Appendix: Orientation bounds on the coherent strain energy of Nb films, and elastic constants inferred from film readings

1. Conventions and energy density

A coherent single-crystal film of cubic symmetry has the unit normal n and the same in-plane strain ε in every in-plane direction. The premises are linear elasticity at small uniform strain, a fixed ε, and a free surface that carries no traction. Strains are tensor components on the cubic axes, positive in extension. The strain normal to the film is e, and a transverse vector b with b·n = 0 describes shear between film plane and normal:

ε_ij = ε(δ_ij − n_i n_j) + e n_i n_j + (n_i b_j + b_i n_j)/2.

The energy per volume W is written with three stiffnesses, all positive in a stable crystal:

κ = (C11 + 2C12)/3, μ′ = (C11 − C12)/2, and C44.

With the trace t = ε_11 + ε_22 + ε_33 = 2ε + e,

W = (κ/2)t² + μ′A + C44 B,
A = Σ_i (ε_ii − t/3)²,
B = 2(ε_12² + ε_23² + ε_13²).

A and B are the diagonal and off-diagonal parts of the squared strain deviator. Their sum does not depend on orientation:

A + B = (2/3)(ε − e)² + |b|²/2.

A free surface lets e and b take the values that minimise W. The orientation modulus M(n) is defined by W_min = M(n)ε².

2. The bounds

Consider first an isotropic comparison solid with bulk modulus κ and shear modulus μ. Its energy is (κ/2)t² + μ(A + B). The term in b is positive and has no cross term with e, so b = 0 at the minimum. There remains

W = (κ/2)(2ε + e)² + (2μ/3)(ε − e)².

Setting ∂W/∂e = 0 gives e = −ε(6κ − 4μ)/(3κ + 4μ). Insertion yields W_min = Y(μ)ε² with

Y(μ) = 18κμ/(3κ + 4μ), or 1/Y = 1/(6μ) + 2/(9κ).

The second form shows that Y rises with μ at fixed κ.

Now let 2C44 < C11 − C12, which is C44 < μ′. Since A and B are not negative, every strain obeys

(κ/2)t² + C44(A + B) ≤ W ≤ (κ/2)t² + μ′(A + B).

Minimising each member over e and b preserves the order. Hence, for every n,

Y(C44) ≤ M(n) ≤ Y(μ′).

Both bounds are attained:

• On (001), A = (2/3)(ε − e)² and B = |b|²/2. The minimum has b = 0, and the shear stiffness that remains is μ′. Thus M(001) = Y(μ′) = (C11 − C12)(C11 + 2C12)/C11.

• On (111), A = |b|²/3 and B = (2/3)(ε − e)² + |b|²/6. The minimum again has b = 0, and the shear stiffness that remains is C44. Thus M(111) = Y(C44) = 6C44(C11 + 2C12)/(C11 + 2C12 + 4C44).

For C44 < μ′ the energy density is therefore largest on {001} and smallest on {111}. For C44 > μ′ the inequalities reverse while the two end values keep their form, so {001} is then the smallest and {111} the largest.

On (011) the mirror planes normal to [100] and [01̄1] each reverse one component of b, which excludes terms linear in b. With b = 0 one finds A = (ε − e)²/6 and B = (ε − e)²/2, so that

M(011) = Y(μ_011), μ_011 = (μ′ + 3C44)/4.

3. Stress relations on (001) and (111)

The fourfold and threefold axes make the in-plane stress σ isotropic on these two faces. Let μ stand for μ′ on (001) and for C44 on (111). At b = 0 the in-plane stress follows from 2σ = ∂W/∂ε, and the normal stress ∂W/∂e vanishes:

2σ = 2κ(2ε + e) + (4μ/3)(ε − e),
0 = κ(2ε + e) − (4μ/3)(ε − e).

Eliminating one term or the other gives

2σ = 3κ(2ε + e), σ = 2μ(ε − e), and σ = Mε.

4. Problem

Two coherent Nb films are read at room temperature. The readings below are made for this exercise and rounded as data are. Strains refer to unstrained Nb; stresses are in-plane.

Film 1, (001): ε₁ = 0.400 %, e₁ = −0.437 %, σ₁ = 0.937 GPa.
Film 2, (111): ε₂ = 0.500 %, σ₂ = 0.705 GPa.

Each strain has the standard error u_ε = 0.002 %, and each stress has u_σ = 0.005 GPa. These errors include rounding and are independent.

(a) Infer C11, C12 and C44 with their standard errors.
(b) Decide which face has the largest energy density, and predict M(011).
(c) A film is taken to reach its critical thickness h when its stored energy per area, hMε², equals a cost G that is the same on both faces. Find the ratio h(111)/h(001) at equal strain.
(d) Predict the normal strain e₂ of film 2.

5. Solution: the elastic constants

Write X = 2ε₁ + e₁ and D = ε₁ − e₁. Film 1 gives the bulk modulus from its dilation and μ′ from its strain difference:

κ = 2σ₁/(3X) = 172.1 GPa,
μ′ = σ₁/(2D) = 55.97 GPa.

The definitions of κ and μ′ are inverted by

C11 = κ + 4μ′/3 = 246.7 GPa,
C12 = κ − 2μ′/3 = 134.8 GPa.

Film 2 gives M₂ = σ₂/ε₂ = 141.0 GPa. Solving 1/Y = 1/(6μ) + 2/(9κ) for the shear modulus yields

1/C44 = 6/M₂ − 4/(3κ), C44 = 28.73 GPa.

6. Solution: how the errors carry through

To first order in the errors, the logarithmic differentials for film 1 are

dκ/κ = dσ₁/σ₁ − (2dε₁ + de₁)/X,
dμ′/μ′ = dσ₁/σ₁ − (dε₁ − de₁)/D.

Let r(f) = u(f)/|f| denote a relative standard error. Squaring and averaging independent errors gives

r²(κ) = (u_σ/σ₁)² + 5u_ε²/X²,
r²(μ′) = (u_σ/σ₁)² + 2u_ε²/D².

κ and μ′ share the same readings, so their errors are correlated. Their relative covariance is

c = (u_σ/σ₁)² + u_ε²/(XD).

The factor of the last term is 2·1 + 1·(−1) = 1, from dε₁ and de₁ in turn. The results are r(κ) = 1.3 % and r(μ′) = 0.63 %. Strain errors supply 84 % of the variance of κ, because the dilation X is a difference between 2ε₁ and |e₁| and is smaller than either.

The covariance enters C11 and C12 with opposite signs:

u²(C11) = u²(κ) + (16/9)u²(μ′) + (8/3)κμ′c,
u²(C12) = u²(κ) + (4/9)u²(μ′) − (4/3)κμ′c.

For C44, differentiate 1/C44 = 6/M₂ − 4/(3κ) and set g = 4C44/(3κ). Since 6C44/M₂ = 1 + g,

dC44/C44 = (1 + g)dM₂/M₂ − g dκ/κ.

The two films have independent errors, and therefore

r²(M₂) = (u_σ/σ₂)² + (u_ε/ε₂)²,
r²(C44) = (1 + g)²r²(M₂) + g²r²(κ).

With g = 0.223, an error in M₂ is amplified by 1 + g, while an error in κ enters with the smaller weight g and the opposite sign. The answer to (a) is

C11 = 246.7 ± 2.6 GPa,
C12 = 134.8 ± 2.2 GPa,
C44 = 28.73 ± 0.30 GPa.

The compiled room-temperature values listed by Blaschke are C11 = 246.5 GPa, C12 = 134.5 GPa and C44 = 28.73 GPa. Each lies within one standard error of the inferred value.

7. Solution: orientation, thickness and normal strain

(b) The order of the faces depends on the sign of Δ = μ′ − C44. C44 is inferred through κ, which shares the film 1 readings with μ′. The covariance of μ′ and C44 is therefore −gμ′C44c, and

u²(Δ) = u²(μ′) + u²(C44) + 2gμ′C44c.

The readings give Δ = 27.24 ± 0.49 GPa, which is positive by 55 standard errors. Thus 2C44 < C11 − C12, and the bounds of section 2 apply in this order:

M(111) = 141.0 GPa (smallest),
M(001) = σ₁/ε₁ = 234.2 GPa (largest).

The inferred constants give μ_011 = 35.54 GPa and M(011) = 167.2 GPa, between the two bounds. For its error, express M(011) through the five readings d_k and use

u²(M(011)) = Σ_k (∂M(011)/∂d_k)² u²(d_k).

This includes all correlations that arise from shared readings and gives u(M(011)) = 0.9 GPa.

The tilt angle θ of the film normal from [001] toward [110] is varied in the plot of M(n), with the inferred constants C11 = 246.7 GPa, C12 = 134.8 GPa and C44 = 28.73 GPa held fixed. The modulus falls from the upper bound at (001) to the lower bound at (111), then rises to 167.2 GPa at (110), which is equivalent to (011) by symmetry.

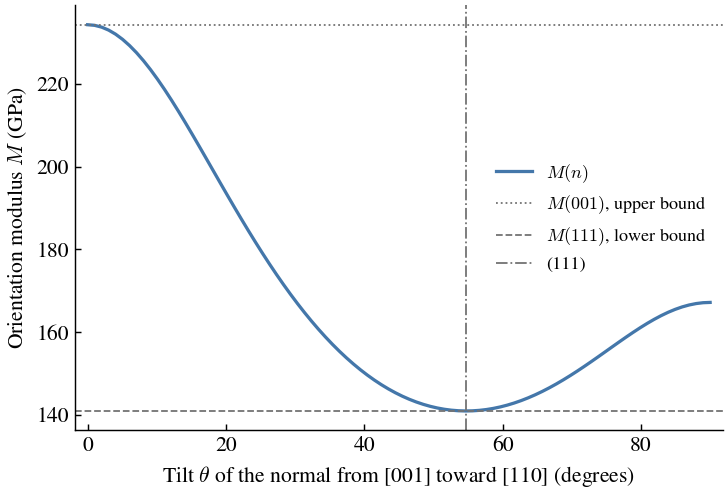

(c) The criterion hMε² = G gives h = G/(Mε²). At equal ε and equal G,

Q = h(111)/h(001) = M(001)/M(111) = (σ₁/ε₁)/(σ₂/ε₂).

The four readings in Q are independent, so

r²(Q) = (u_σ/σ₁)² + (u_ε/ε₁)² + (u_σ/σ₂)² + (u_ε/ε₂)².

The result is Q = 1.661 ± 0.018. Under this criterion the (111) film reaches the greater critical thickness, since it stores less energy per volume at the same strain. The cost G cancels and need not be known.

(d) The dilation relation 2σ₂ = 3κ(2ε₂ + e₂) gives

e₂ = 2σ₂/(3κ) − 2ε₂.

Its differential is de₂ = (2σ₂/(3κ))(dσ₂/σ₂ − dκ/κ) − 2dε₂, and hence

u²(e₂) = (2σ₂/(3κ))²[(u_σ/σ₂)² + r²(κ)] + 4u_ε².

The prediction is e₂ = -0.727 ± 0.006 %. A reading of e₂ would test the inferred κ against a film that did not contribute to it.